# Point of zero charge of an amphoteric hydroxyl surface

## 1. Premises and conventions

A planar oxide surface in water carries hydroxyl groups MOH, where M is an atom of the solid. Each group can take up a proton or give one off. Both steps are written as acid dissociations:

$$\mathrm{MOH_2^+ \rightleftharpoons MOH + H^+}\quad (K_1), \qquad \mathrm{MOH \rightleftharpoons MO^- + H^+}\quad (K_2). \tag{1}$$

**Premises.**

- **P1. Sites.** There are $N_s$ identical sites per unit area, and $N_s$ is fixed. Each site is $\mathrm{MOH_2^+}$, $\mathrm{MOH}$ or $\mathrm{MO^-}$. The fractions are $\theta_+$, $\theta_0$, $\theta_-$, and their sum is 1.
- **P2. Mean field.** The three states mix at random. All sites lie in one plane at the mean electrostatic potential $\psi_0$. They have no interaction other than through $\psi_0$.
- **P3. No other adsorption.** No ion other than $\mathrm{H^+}$ binds to the surface.
- **P4. No other charge.** The solid holds no charge besides that of the sites, and there is no field inside it.
- **P5. Double layer.** A charge-free Stern layer of constant capacitance $C_S>0$ per area separates the sites from the solution. Beyond it lies a half-space of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ with monovalent point ions in a Boltzmann distribution. In the bulk, cations and anions each have the total number density $n>0$.
- **P6. Equilibrium.** The surface is in equilibrium at temperature $T$ with a bulk solution large enough to fix $n$ and the proton activity $a$.

**Conventions.** SI units are used; $e>0$ is the elementary charge and $k$ is Boltzmann's constant. The potential is zero in the bulk solution. A potential step that does not depend on the charge is counted in the standard chemical potentials, so that $\psi$ is the potential of the free charges. The reduced surface potential is $y=e\psi_0/kT$.

The pH is that of the bulk, $\mathrm{pH}=-\log_{10}a$, and the chemical potential of the proton is $\mu_H=\mu_H^\circ+kT\ln a$. With standard chemical potentials $\mu_+^\circ$, $\mu_0^\circ$, $\mu_-^\circ$ per site, the intrinsic dissociation constants are defined by

$$kT\ln K_1=\mu_+^\circ-\mu_0^\circ-\mu_H^\circ,\qquad kT\ln K_2=\mu_0^\circ-\mu_-^\circ-\mu_H^\circ. \tag{2}$$

Write $\mathrm{p}K_{a1}=-\log_{10}K_1$ and $\mathrm{p}K_{a2}=-\log_{10}K_2$. By P2 these constants contain no site interaction, so they do not depend on $N_s$, $C_S$ or $n$.

By P1 and P3 the surface charge per area is

$$\sigma_0=eN_s(\theta_+-\theta_-). \tag{3}$$

The **point of zero charge**, $\mathrm{pH_{pzc}}$, is the bulk pH at which $\sigma_0=0$. Finding it takes two relations between $\sigma_0$ and $\psi_0$: one from electrostatics and one from the proton equilibria.

## 2. The potential produced by a given charge

Let $z$ be the distance into the solution from the outer edge of the Stern layer, and let $\psi_d=\psi(0)$. By P5 the cation and anion densities are $n\,e^{-e\psi/kT}$ and $n\,e^{+e\psi/kT}$. The space charge is therefore $-2en\sinh(e\psi/kT)$, and Poisson's equation reads

$$\varepsilon\,\frac{d^2\psi}{dz^2}=2en\sinh\frac{e\psi}{kT}. \tag{4}$$

Multiply by $d\psi/dz$ and integrate from the bulk, where $\psi$ and $d\psi/dz$ vanish:

$$\frac{\varepsilon}{2}\left(\frac{d\psi}{dz}\right)^2=2nkT\left(\cosh\frac{e\psi}{kT}-1\right)=4nkT\sinh^2\frac{e\psi}{2kT}.$$

The potential decays towards the bulk, so its gradient has the sign opposite to $\psi$:

$$\frac{d\psi}{dz}=-\sqrt{\frac{8nkT}{\varepsilon}}\;\sinh\frac{e\psi}{2kT}. \tag{5}$$

Apply Gauss's law to a slab that reaches from inside the solid to $z=0$. No flux passes through its inner face (P4), and it encloses the charge $\sigma_0$ per area (P3–P5). Hence $\sigma_0=-\varepsilon\,d\psi/dz$ at $z=0$, or

$$\sigma_0=\sigma_n\sinh\frac{e\psi_d}{2kT},\qquad \sigma_n=\sqrt{8\varepsilon nkT}. \tag{6}$$

The Stern layer adds the drop $\psi_0-\psi_d=\sigma_0/C_S$. Solving (6) for $\psi_d$ and adding this drop gives

$$y=Y(\sigma_0),\qquad Y(\sigma)=\frac{e\sigma}{kT\,C_S}+2\,\operatorname{arsinh}\frac{\sigma}{\sigma_n}. \tag{7}$$

Both terms of $Y$ are odd and strictly increasing in $\sigma$. Thus **$Y(\sigma)$ has the sign of $\sigma$, and $Y(0)=0$**, for all $C_S>0$ and $n>0$.

The double-layer capacitance $C$ at zero charge is defined by $1/C=d\psi_0/d\sigma_0$ at $\sigma_0=0$. From (7),

$$\frac1C=\frac1{C_S}+\frac1{C_D},\qquad C_D=\frac{e\sigma_n}{2kT}=\sqrt{\frac{2\varepsilon ne^2}{kT}}=\frac{\varepsilon}{\lambda_D}. \tag{8}$$

Here $C_D$ is the capacitance of the diffuse layer, and the last equality defines the Debye length $\lambda_D$.

## 3. The proton equilibria

Let $g$ be the free energy per site of surface plus solution, counted from the state in which every site is MOH. It has three parts.

**Chemical part.** Forming $\mathrm{MOH_2^+}$ takes a proton from the bulk. By (2) this costs $\mu_+^\circ-\mu_0^\circ-\mu_H=kT\ln(K_1/a)$. Forming $\mathrm{MO^-}$ returns a proton to the bulk and costs $\mu_-^\circ-\mu_0^\circ+\mu_H=kT\ln(a/K_2)$.

**Mixing part.** A total of $N$ sites can be divided among the three states in $N!/(N_+!\,N_0!\,N_-!)$ ways, with $N_i=N\theta_i$. For large $N$, Stirling's formula gives the entropy $-k\sum_i\theta_i\ln\theta_i$ per site.

**Electrical part.** The reversible work per area needed to charge the double layer at fixed bulk composition is $\int_0^{\sigma_0}\psi_0\,d\sigma=kT\int_0^{\sigma_0}Y\,d\sigma/e$.

The sum is

$$\frac{g}{kT}=\theta_+\ln\frac{K_1}{a}+\theta_-\ln\frac{a}{K_2}+\sum_i\theta_i\ln\theta_i+\frac{1}{eN_s}\int_0^{\sigma_0}Y(\sigma)\,d\sigma. \tag{9}$$

The first two terms are linear in the fractions, the third is strictly convex, and the fourth is convex because $Y$ increases. A stationary point of $g$ is therefore its unique minimum, which is the equilibrium state (P6).

Take $\theta_+$ and $\theta_-$ as independent, with $\theta_0=1-\theta_+-\theta_-$. By (3), $\partial\sigma_0/\partial\theta_\pm=\pm eN_s$, so the last term of (9) contributes $\pm y$ to the derivatives. Setting both derivatives to zero:

$$\ln\frac{K_1}{a}+\ln\frac{\theta_+}{\theta_0}+y=0,\qquad \ln\frac{a}{K_2}+\ln\frac{\theta_-}{\theta_0}-y=0. \tag{10}$$

In both equations $a$ and $y$ occur in the same combination, the **surface proton activity** $a_s$. Exponentiating gives the mass-action laws

$$K_1=\frac{\theta_0\,a_s}{\theta_+},\qquad K_2=\frac{\theta_-\,a_s}{\theta_0},\qquad a_s=a\,e^{-y}. \tag{11}$$

A positive surface has $a_s<a$, and a negative surface has $a_s>a$. In either case the potential opposes further charging of the same sign.

## 4. The charge produced by a given surface activity

From (11), $\theta_+=\theta_0a_s/K_1$ and $\theta_-=\theta_0K_2/a_s$. The fractions sum to 1, which fixes $\theta_0$. Then (3) becomes

$$\sigma_0=eN_s\,\frac{a_s/K_1-K_2/a_s}{1+a_s/K_1+K_2/a_s}. \tag{12}$$

The two terms in the numerator are equal at $a_s=\sqrt{K_1K_2}$. Measure the activity from this value, and define

$$u=\ln\frac{a_s}{\sqrt{K_1K_2}},\qquad \delta=2\sqrt{\frac{K_2}{K_1}}=2\cdot10^{-(\mathrm{p}K_{a2}-\mathrm{p}K_{a1})/2}. \tag{13}$$

The parameter $\delta$ is positive whichever constant is larger. With these definitions $a_s/K_1=\tfrac12\delta\,e^{u}$ and $K_2/a_s=\tfrac12\delta\,e^{-u}$, so

$$\theta_0=\frac{1}{1+\delta\cosh u},\qquad \theta_\pm=\frac{\tfrac12\delta\,e^{\pm u}}{1+\delta\cosh u}, \tag{14}$$

$$\sigma_0=eN_s\,f(u),\qquad f(u)=\frac{\delta\sinh u}{1+\delta\cosh u}. \tag{15}$$

The function $f$ is odd and tends to $\pm1$ as $u\to\pm\infty$. Its derivative, simplified with $\cosh^2u-\sinh^2u=1$, is

$$f'(u)=\frac{\delta\,(\cosh u+\delta)}{(1+\delta\cosh u)^2}>0. \tag{16}$$

Thus **$\sigma_0$ has the sign of $u$, and vanishes at $u=0$**, for all $N_s>0$ and $\delta>0$.

## 5. The point of zero charge

The variable $u$ refers to the surface, whereas the pH refers to the bulk. To connect them, define

$$\mathrm{pH}^*=\tfrac12(\mathrm{p}K_{a1}+\mathrm{p}K_{a2}),\qquad x=\ln\frac{a}{\sqrt{K_1K_2}}=(\mathrm{pH}^*-\mathrm{pH})\ln10. \tag{17}$$

The logarithm of $a_s=a\,e^{-y}$ gives $u=x-y$. Insert $y$ from (7) and $\sigma_0$ from (15):

$$x=u+Y\big(eN_sf(u)\big). \tag{18}$$

This single equation for $u$ determines the state of the surface at any pH.

**Existence and uniqueness.** At given $n$ the right side of (18) is continuous and strictly increasing in $u$, because $f$ and $Y$ are. Its second term is bounded, since $|f|<1$, so the right side runs from $-\infty$ to $+\infty$. Each $x$ therefore has one root $u$.

**Signs.** The two terms on the right both have the sign of $u$. Their sum $x$ has that sign too. Together with the sign statements of Sections 2 and 4,

$$\operatorname{sgn}\sigma_0=\operatorname{sgn}\psi_0=\operatorname{sgn}u=\operatorname{sgn}(\mathrm{pH}^*-\mathrm{pH}). \tag{19}$$

**Zero.** If $\sigma_0=0$, then $u=0$ by (15) and $y=0$ by (7), so $x=0$. Conversely, if $x=0$, then $u=0$ solves (18). It is the unique root, and it gives $\sigma_0=0$. The surface is neutral if and only if $\mathrm{pH}=\mathrm{pH}^*$:

$$\boxed{\;\mathrm{pH_{pzc}}=\tfrac12\left(\mathrm{p}K_{a1}+\mathrm{p}K_{a2}\right)\;} \tag{20}$$

Under P1–P6 the surface is positive below this pH and negative above it. The result does not contain $N_s$, $C_S$, $\varepsilon$ or $n$. The site density multiplies $f$, which vanishes at $u=0$. The double-layer parameters enter through $Y$, which vanishes at zero charge.

The sign argument holds at each pH with whatever $n$ the solution has there. Equations (19) and (20) therefore also hold when the acid that sets the pH sets the ion density as well. The argument also holds if (7) is replaced by any other continuous, increasing relation with $Y(0)=0$, so a capacitance that varies with charge leaves (20) unchanged.

## 6. Consequences

**Composition of the neutral surface.** At $u=0$, (14) gives

$$\theta_+=\theta_-=\frac{\delta}{2(1+\delta)},\qquad \theta_0=\frac{1}{1+\delta}. \tag{21}$$

The neutral surface carries charged sites of both signs in equal numbers. Since $\cosh u\ge1$, the fraction $\theta_0$ has its maximum here. The mean of the two $\mathrm{p}K_a$ values fixes where the surface is neutral; their difference fixes how many sites are then ionised.

**No field in the solution.** At $\sigma_0=0$, (6) gives $\psi_d=0$, and (5) then gives $\psi(z)=0$ for all $z\ge0$. The ions have their bulk densities up to the Stern layer.

**Bound on the potential.** For $x\ne0$, $u$ and $y$ have the same sign and add up to $x$. Hence $|y|<|x|$, or

$$|\psi_0|<\frac{kT\ln10}{e}\,\left|\mathrm{pH}-\mathrm{pH_{pzc}}\right|. \tag{22}$$

The factor $kT\ln10/e$ is the Nernst slope.

**Symmetry and ion density.** At fixed $n$ the right side of (18) is odd in $u$, so $\sigma_0$ and $\psi_0$ are odd functions of $\mathrm{pH}-\mathrm{pH_{pzc}}$. Lowering $n$ lowers $\sigma_n$ and raises $|Y|$ at any given nonzero charge. At fixed $x\ne0$ the root $|u|$ then falls, so $|\sigma_0|$ falls and $|y|=|x|-|u|$ rises. Curves of $\sigma_0$ against pH for different $n$ therefore meet at the point of zero charge and nowhere else.

## 7. Slopes at the point of zero charge

Differentiate (18) at $u=0$. Equations (16) and (8) give $f'(0)=\delta/(1+\delta)$ and $Y'(0)=e/(kTC)$. A change of $n$ with pH contributes nothing at this point, because $Y(0)=0$ for every $n$. Therefore

$$dx=\left(1+\frac{C_H}{C}\right)du,\qquad C_H=\frac{e^2N_s}{kT}\,\frac{\delta}{1+\delta}. \tag{23}$$

The quantity $C_H$ is a capacitance per area that measures the proton uptake of the sites: by (15), $d\sigma_0=(kT/e)\,C_H\,du$. Use $dx=-\ln10\;d\,\mathrm{pH}$ and $d\psi_0=d\sigma_0/C$ to obtain

$$\frac{d\sigma_0}{d\,\mathrm{pH}}=-\frac{kT\ln10}{e}\,\frac{C_H\,C}{C_H+C},\qquad \frac{d\psi_0}{d\,\mathrm{pH}}=-\frac{kT\ln10}{e}\,\frac{C_H}{C_H+C}. \tag{24}$$

The charge responds through $C_H$, $C_S$ and $C_D$ in series. For $C_H/C\to\infty$ the potential slope tends in magnitude to the Nernst slope; for $C_H/C\to0$ it tends to zero. Site density and capacitance thus set how steeply the curves pass through the zero given by (20).

## 8. The role of premise P4

Relax P4 by placing a fixed charge $\sigma_f$ per area in the plane of the sites. Let $s=\sigma_f/(eN_s)$ with $|s|<1$, and hold $n$ constant. The double layer now balances $\sigma_0+\sigma_f$. The derivative of the charging work with respect to $\sigma_0$ is still $\psi_0$, so (10)–(16) stand, and (18) becomes

$$x=u+Y\big(eN_sf(u)+\sigma_f\big). \tag{25}$$

There are now two distinct conditions of neutrality.

**Zero charge on the sites.** Here $\sigma_0=0$, so $u=0$ and $x=Y(\sigma_f)$:

$$\mathrm{pH}=\mathrm{pH}^*-\frac{Y(\sigma_f)}{\ln10}. \tag{26}$$

This pH depends on the double layer but not on $N_s$.

**Zero total charge.** Here $\sigma_0+\sigma_f=0$, so $y=0$, $x=u$ and $f(u)=-s$. To invert $f$, write $f(v)=s$ as $\delta(\sinh v-s\cosh v)=s$ and use

$$\sinh v-s\cosh v=\sqrt{1-s^2}\,\sinh(v-\operatorname{artanh}s).$$

Since $f$ is odd, $u=-v$, and

$$\mathrm{pH}=\mathrm{pH}^*+\frac{1}{\ln10}\left[\operatorname{artanh}s+\operatorname{arsinh}\frac{s}{\delta\sqrt{1-s^2}}\right]. \tag{27}$$

This pH depends on $N_s$ but not on the double layer.

For $\sigma_f\ne0$ the values (26) and (27) lie on opposite sides of $\mathrm{pH}^*$. Both reduce to (20) at $\sigma_f=0$. At a given $\sigma_f\ne0$, neither is independent of site density and capacitance at the same time.

## 9. Illustration: SiO₂ in dilute HCl after a wet clean

A wet-cleaned SiO₂ film stands in dilute HCl at 298 K. Represent it by a model surface of silanol groups (M = Si) that obeys P1–P6. The following parameters are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| $\mathrm{p}K_{a1}$, for $\mathrm{SiOH_2^+}$ | −2 |
| $\mathrm{p}K_{a2}$, for $\mathrm{SiOH}$ | 7 |
| Site density $N_s$ | 5 nm⁻² |
| Stern capacitance $C_S$ | 1 F/m² |
| Relative permittivity $\varepsilon_r$ of the solution | 80 |

Take the solution as ideal, with proton concentration $c_H=a\,c^\circ$ and standard concentration $c^\circ$ = 1000 mol/m³. The protons are the sole cations, and bulk neutrality makes the total concentration of $\mathrm{Cl^-}$ and $\mathrm{OH^-}$ equal to $c_H$. Hence $n=N_Ac^\circ\,10^{-\mathrm{pH}}$, with $N_A$ the Avogadro constant.

**Neutral point.** Equation (20) gives $\mathrm{pH_{pzc}}$ = 2.50, which corresponds to $c_H$ = 3.16 mol/m³. From (13), $\delta$ = 6.32 × 10⁻⁵. By (21) the fraction of sites in each charged state is 3.16 × 10⁻⁵. The neutral surface thus holds 1.58 × 10¹⁰ $\mathrm{SiOH_2^+}$ groups per cm² and as many $\mathrm{SiO^-}$ groups.

**Slopes there.** Equation (8) gives $\lambda_D$ = 5.46 nm, $C_D$ = 0.130 F/m² and $C$ = 0.115 F/m². Equation (23) gives $C_H$ = 0.00197 F/m². By (24), $\sigma_0/e$ changes by −7.16 × 10¹⁰ cm⁻² per pH unit and $\psi_0$ by −0.999 mV per pH unit. The magnitude of the latter is the fraction 0.0169 of the Nernst slope, which is 59.1 mV per pH unit.

**Away from the neutral point.** Solve (18) for $u$ with the $n$ that belongs to each pH. Then $\sigma_0$ follows from (15), and $\psi_0=(kT/e)(x-u)$.

| pH | $c_H$ (mol/m³) | $u$ | $\sigma_0/e$ (cm⁻²) | $\psi_0$ (mV) |
|---|---|---|---|---|
| 1 | 100 | 3.38 | 4.66 × 10¹¹ | 1.77 |
| 2 | 10 | 1.14 | 4.42 × 10¹⁰ | 0.378 |
| 2.5 | 3.16 | 0 | 0 | 0 |
| 3 | 1 | −1.11 | −4.29 × 10¹⁰ | −1.01 |
| 4 | 0.100 | −2.77 | −2.51 × 10¹¹ | −17.5 |

The signs follow (19). The first and last rows lie equally far from the neutral point. The last row has the lower ion density and therefore, as derived in Section 6, the charge of smaller magnitude and the potential of larger magnitude.

**Changing the site density and the capacitance.** Keep both $\mathrm{p}K_a$ values and replace $N_s$ or $C_S$ by a second assumed value.

| $N_s$ (nm⁻²) | $C_S$ (F/m²) | $\mathrm{pH_{pzc}}$ | $d\psi_0/d\,\mathrm{pH}$ (mV) |
|---|---|---|---|
| 5 | 1 | 2.50 | −0.999 |
| 0.5 | 1 | 2.50 | −0.101 |
| 5 | 0.2 | 2.50 | −1.45 |

Fewer sites make the potential curve flatter, and a smaller Stern capacitance makes it steeper. In all three cases the model surface passes from positive to negative as the acid is diluted through pH 2.50.

A single crossing, at $\psi_0=0$ and pH 2.50, joins the three curves of $\psi_0$ against pH, although their slopes there differ. They follow from (18) for the three pairs of $N_s$ and $C_S$ in the table, with $\mathrm{p}K_{a1}$ = −2, $\mathrm{p}K_{a2}$ = 7 and $T$ = 298 K held fixed. The curves are not odd about the crossing, because the acid also sets $n$, which falls as the pH rises.

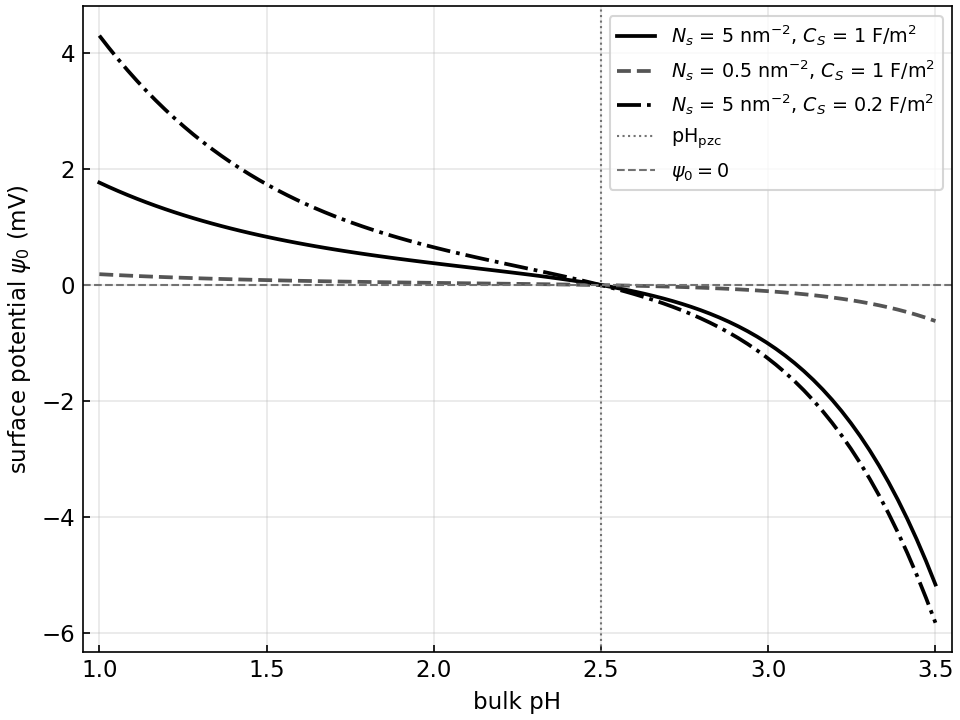

